Thin silicon dioxide films insulate the gates of transistors. Under electrical stress they collect defects, and a device fails once defects bridge the film from electrode to electrode. Is a film two cells thick safer than a film of one? These curves come from a rate model with illustrative, not measured, rates. All films start without defects and feel the same field, so the thicker one carries twice the voltage.

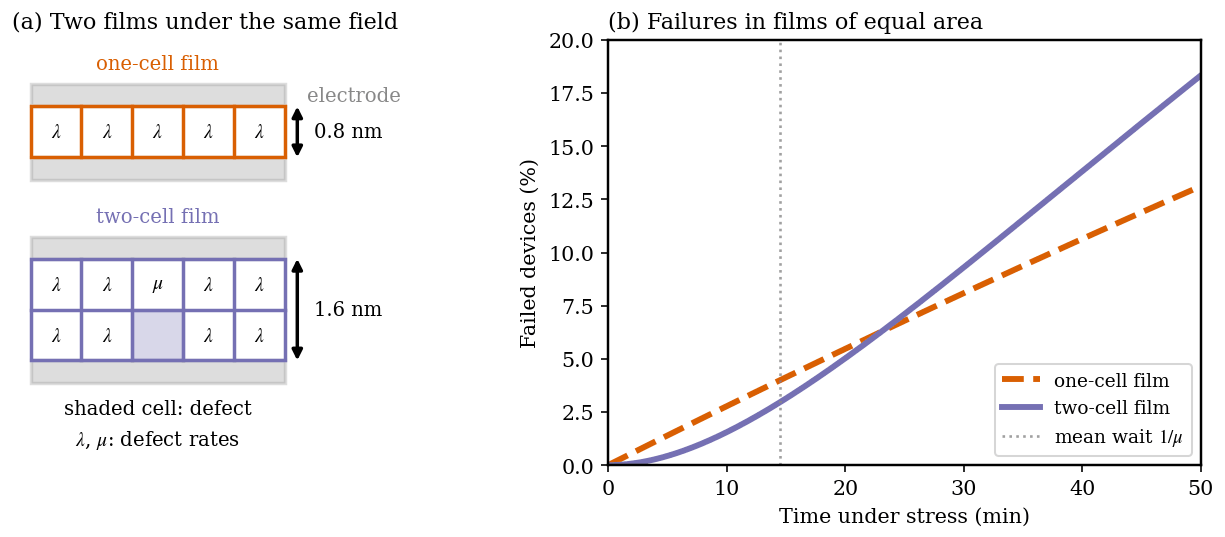

**Panel (a), the cell marked μ.** Its neighbour below is already defective, which concentrates the field here. In the model, μ is almost four million times λ. The first defect is rare; the second follows comparatively soon.

**Panel (b), the first five minutes.** The solid curve leaves the origin flat, because two events must happen in turn. The dashed curve needs only one and climbs at once. For short service, choose two cells.

**The widest vertical gap, left of the crossing.** Here the curves run parallel: both films are losing devices equally fast. The thicker film has twice as many cells in which a first defect can start. Its failures now, though, can include only waits for the second defect shorter than the time under stress. So the rates match when half of all waits are that short. For a random wait with a constant rate, that takes $\ln 2$ times the mean (dotted line): $0.69\times14.5\approx10$ min. Check it with a ruler.

**The crossing.** Read the time below it: this is the service life at which the choice makes no difference. The thicker film had been failing faster for some time already, using up its early lead. For any longer service within the plot, choose one cell.

**The right-hand edge, 40 to 50 min.** The solid curve rises by about 4.5 percentage points, the dashed one by about 2.5. Divided by the share still working at 40 min (86% and 89%), these give risks in the ratio 1.9, near the 2 set by the number of cells. The shortfall reflects second defects still awaited. The second layer now hardly slows failure, but still doubles the places where it can begin.